\section*{Well strength and separation of a one-electron bond from its two levels}

\subsection*{Problem}

A one-dimensional analogue of H$_2^+$ consists of one electron and two equal attractive delta wells held at a fixed distance:
\begin{equation}
H=-\frac12\frac{d^2}{dx^2}-Z\left[\delta\!\left(x-\frac R2\right)+\delta\!\left(x+\frac R2\right)\right],\qquad Z>0,\quad R>0 .
\label{eq:H}
\end{equation}
Formulas are in atomic units: energies in hartree, $E_h=27.211$~eV, lengths in bohr, $a_0$, and $Z$ in $E_h a_0$. The energy zero is a free electron at rest, and no repulsion between the centres is included. The binding energies $B=-E$ of the even ($g$) and odd ($u$) states are
\begin{equation}
B_g=16.73\ \mathrm{eV},\qquad B_u=8.64\ \mathrm{eV}.
\label{eq:data}
\end{equation}
These values were made for the exercise and rounded like data. Their errors are independent, each with standard uncertainty $\sigma=0.05$~eV, and are to be propagated to first order.

(a) Derive the bound-state conditions. (b) Show that the data fix $Z$ and $R$ uniquely, and find both. (c) Find their uncertainties and correlation. (d) Split the bond energy of the even state into kinetic and potential parts, with uncertainties. (e) Find how the decomposition and the uncertainties behave at large separation.

\subsection*{Solution}

\paragraph{(a) Bound states.}
Write $E=-\kappa^2/2$ with $\kappa>0$. Away from the wells $\psi''=\kappa^2\psi$. The continuous, decaying solutions of parity $s$, with $s=+1$ for $g$ and $s=-1$ for $u$, are
\begin{equation}
\psi\propto e^{-\kappa|x-R/2|}+s\,e^{-\kappa|x+R/2|}.
\end{equation}
Integrating the Schr\"odinger equation across a well shows that $\psi'$ jumps by $-2Z\psi$. At $x=R/2$ this reads $-2\kappa=-2Z(1+se^{-\kappa R})$, and parity gives the same condition at the other well. Hence
\begin{equation}
\kappa=Z\left(1+s\,e^{-\kappa R}\right).
\label{eq:kappa}
\end{equation}
With $\rho=ZR$ and $w=R(\kappa-Z)$ this becomes
\begin{equation}
w\,e^{w}=s\,\rho\,e^{-\rho},\qquad \kappa=Z+\frac wR .
\label{eq:w}
\end{equation}
The even state has one real solution, $w_g=W_0(\rho e^{-\rho})>0$, where $W_0$ is the principal branch of the Lambert function, the inverse of $we^w$ for $w\ge-1$.

For the odd state, $w=-\rho$ solves \eqref{eq:w} but gives $\kappa=0$, which is no bound state. Since $we^w$ has its minimum at $w=-1$, the second solution lies on the opposite side of $-1$, and the two coincide at $\rho=1$. Binding requires $w>-\rho$. The odd state is therefore bound if and only if $ZR>1$, and then $w_u=W_0(-\rho e^{-\rho})$ lies between $-1$ and $0$.

\paragraph{(b) Inversion.}
The data \eqref{eq:data}, converted to hartree, give the decay constants $\kappa=\sqrt{2B}$:
\begin{equation}
\kappa_g=1.1089,\qquad \kappa_u=0.7969.
\end{equation}
Solving \eqref{eq:kappa} for $Z$ in both states gives
\begin{equation}
Z=\frac{\kappa_g}{1+e^{-\kappa_gR}}=\frac{\kappa_u}{1-e^{-\kappa_uR}},
\label{eq:Z}
\end{equation}
so that $R$ is a zero of
\begin{equation}
f(R)=\kappa_g\left(1-e^{-\kappa_uR}\right)-\kappa_u\left(1+e^{-\kappa_gR}\right).
\end{equation}
This function starts at $f(0)=-2\kappa_u<0$, tends to $\kappa_g-\kappa_u$ as $R\to\infty$, and rises strictly, because
\begin{equation}
f'(R)=\kappa_g\kappa_u\left(e^{-\kappa_uR}+e^{-\kappa_gR}\right)>0 .
\end{equation}
Any data with $B_g>B_u>0$ thus determine one $R$, and through \eqref{eq:Z} one $Z$. The inequality $1-e^{-y}<y$ for $y=\kappa_uR>0$ shows that this pair satisfies $ZR>1$, as (a) demands. Numerical solution gives
\begin{equation}
R=2.000,\qquad Z=1.0000,\qquad w_g=0.2177,\qquad w_u=-0.4063.
\end{equation}

\paragraph{(c) Propagation of the errors.}
Denote the relative changes by $z=\delta Z/Z$, $r=\delta R/R$ and $\varepsilon=\delta B/B=2\,\delta\kappa/\kappa$. Differentiating $\kappa-Z=sZe^{-\kappa R}$ gives
\begin{equation}
\delta\kappa-Zz=(\kappa-Z)\left(z-R\,\delta\kappa-\kappa R\,r\right).
\end{equation}
Collecting terms and dividing by $\kappa$, we obtain for either state
\begin{equation}
\frac12(1+w)\,\varepsilon=z-w\,r .
\label{eq:lin}
\end{equation}
The two equations \eqref{eq:lin} can be solved for $z$ and $r$, since $D=w_g-w_u>0$:
\begin{align}
z&=a_g\varepsilon_g+a_u\varepsilon_u, & a_g&=-\frac{w_u(1+w_g)}{2D}, & a_u&=\frac{w_g(1+w_u)}{2D},\label{eq:z}\\
r&=b_g\varepsilon_g+b_u\varepsilon_u, & b_g&=-\frac{1+w_g}{2D}, & b_u&=\frac{1+w_u}{2D}.\label{eq:r}
\end{align}
The values are $a_g=0.396$, $a_u=0.104$, $b_g=-0.976$ and $b_u=0.476$. Raising either binding energy raises the inferred $Z$. Raising $B_g$ or lowering $B_u$ widens the splitting and shortens the inferred $R$. The sum of \eqref{eq:z} and \eqref{eq:r} is
\begin{equation}
\frac{\delta\rho}{\rho}=z+r=\frac{(1+w_g)(1+w_u)}{2D}\,(\varepsilon_u-\varepsilon_g),
\label{eq:rho}
\end{equation}
so a common relative error in the energy scale leaves $\rho$ unchanged.

For independent errors, a quantity $X$ with $\delta X=c_g\varepsilon_g+c_u\varepsilon_u$ has the standard uncertainty
\begin{equation}
\sigma_X=\sigma\sqrt{\frac{c_g^2}{B_g^2}+\frac{c_u^2}{B_u^2}} .
\label{eq:sig}
\end{equation}
Applied to $z$ and $r$, this gives $\sigma_z=0.13\,\%$ and $\sigma_r=0.40\,\%$. The inferred parameters are
\begin{equation}
Z=(1.0000\pm0.0013)\,E_ha_0,\qquad R=(2.000\pm0.008)\,a_0 .
\end{equation}
They agree with $Z=1$ and $R=2$ within one standard uncertainty. Both come from the same two data, and their correlation coefficient is
\begin{equation}
C=\frac{\sigma^2}{\sigma_z\sigma_r}\left(\frac{a_gb_g}{B_g^2}+\frac{a_ub_u}{B_u^2}\right)=-0.34.
\end{equation}

\paragraph{(d) Kinetic and potential parts.}
Let $T$ and $V$ be the expectation values of the kinetic and potential energy. The potential in \eqref{eq:H} is linear in $Z$, so the Hellmann--Feynman theorem for a normalised, nondegenerate bound state gives $V=Z\,\partial E/\partial Z$. Equation \eqref{eq:lin} with $r=0$ supplies the derivative, and $T=E-V$:
\begin{equation}
V=-\frac{2B}{1+w},\qquad T=B\,\frac{1-w}{1+w}.
\label{eq:TV}
\end{equation}
With $z=0$, the same equation gives $R\,\partial E/\partial R=2Bw/(1+w)$. Comparison with \eqref{eq:TV} yields the virial theorem in its Coulomb form,
\begin{equation}
2T+V=-R\,\frac{\partial E}{\partial R}.
\end{equation}
A single well has $\kappa=Z$, $E=-Z^2/2$, $V=-Z^2$ and $T=Z^2/2$. Relative to it, the changes on forming the bond are
\begin{equation}
\Delta T=T_g-\frac{Z^2}{2},\qquad \Delta V=V_g+Z^2,\qquad \Delta E=\Delta T+\Delta V=\frac{Z^2}{2}-B_g .
\label{eq:delta}
\end{equation}

To use \eqref{eq:sig}, we express their errors through the independent $\varepsilon_g$ and $\varepsilon_u$. Logarithmic differentiation of \eqref{eq:w} gives $(1+w)\,\delta w/w=(1-\rho)\,\delta\rho/\rho$. Together with \eqref{eq:rho},
\begin{equation}
\frac{2B_g\,\delta w_g}{(1+w_g)^2}=p\,(\varepsilon_u-\varepsilon_g),\qquad p=\frac{B_g\,w_g(1-\rho)(1+w_u)}{D\,(1+w_g)^2}.
\end{equation}
By \eqref{eq:TV}, this term enters $\delta T_g$ with a minus sign and $\delta V_g$ with a plus sign. Adding the changes of $B_g$ and of $Z^2$ in \eqref{eq:delta} gives
\begin{align}
\delta(\Delta T)&=\left(T_g+p-Z^2a_g\right)\varepsilon_g-\left(p+Z^2a_u\right)\varepsilon_u,\\
\delta(\Delta V)&=\left(V_g-p+2Z^2a_g\right)\varepsilon_g+\left(p+2Z^2a_u\right)\varepsilon_u,\\
\delta(\Delta E)&=\left(Z^2a_g-B_g\right)\varepsilon_g+Z^2a_u\,\varepsilon_u .
\end{align}
The results are
\begin{align}
\Delta T&=(-2.859\pm0.008)\ \mathrm{eV},\\
\Delta V&=(-0.264\pm0.022)\ \mathrm{eV},\\
\Delta E&=(-3.123\pm0.024)\ \mathrm{eV}.
\end{align}
Both parts are negative by more than five standard uncertainties. In this model and at the inferred separation, the fall of the kinetic energy supplies $92\,\%$ of the energy lowering.

\paragraph{(e) Large separation.}
As $\rho\to\infty$ at fixed $Z$, equation \eqref{eq:w} gives $w_g\simeq-w_u\simeq\rho e^{-\rho}$. Insert $B_g=\frac12Z^2(1+w_g/\rho)^2$ in \eqref{eq:TV} and expand to first order in $w_g$:
\begin{equation}
\Delta T\simeq Z^2e^{-\rho}(1-\rho),\qquad \Delta V\simeq Z^2e^{-\rho}(\rho-2),\qquad \Delta E\simeq-Z^2e^{-\rho}.
\label{eq:asym}
\end{equation}
In this limit the potential energy rises, and the binding comes from the larger fall of the kinetic energy. At the inferred parameters, \eqref{eq:asym} would give $\Delta T=-3.68$~eV. This differs from the result of (d) by more than ten standard uncertainties, so the present data call for the full expressions \eqref{eq:TV}.

The full $\Delta T$ and $\Delta V$ of \eqref{eq:delta} are compared with their large-separation forms \eqref{eq:asym} in the figure, which plots them and the full sum $\Delta E$ against $R$ at fixed $Z=1.0000\,E_ha_0$. The two sets of curves merge at large $R$, but at the inferred $R=2.000\,a_0$ the asymptotic form overstates the fall of the kinetic energy. The full $\Delta V$ dominates the energy lowering at the shortest separations shown and changes sign just beyond the inferred one, after which the binding comes from $\Delta T$ alone.

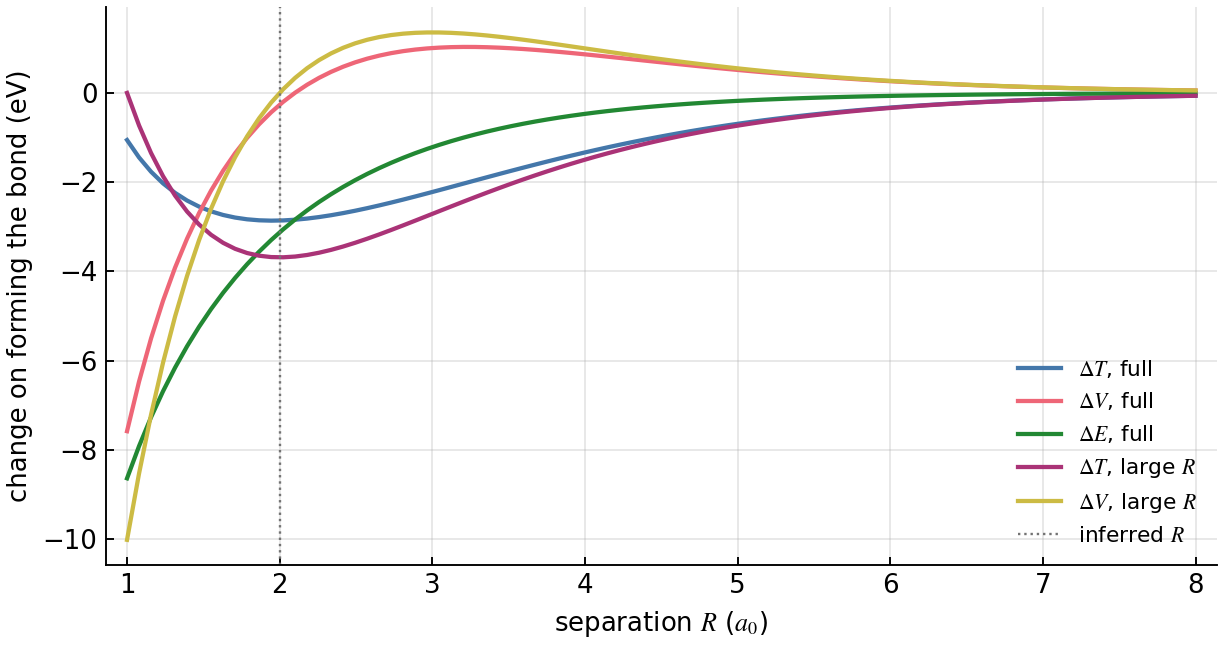

In the same limit $B_g$ and $B_u$ tend to $Z^2/2$, the coefficients $a_g$ and $a_u$ tend to $1/4$, and $b_u\simeq-b_g\simeq e^{\rho}/(4\rho)$. Equation \eqref{eq:sig} then gives
\begin{equation}
\sigma_z\simeq\frac{\sigma}{\sqrt2\,Z^2},\qquad \sigma_r\simeq\frac{\sigma}{\sqrt2\,Z^2}\,\frac{e^{\rho}}{\rho}.
\end{equation}
To first order in the errors and at fixed $\sigma$, the relative uncertainty of the well strength approaches a constant, while that of the separation grows as $e^{ZR}/(ZR)$.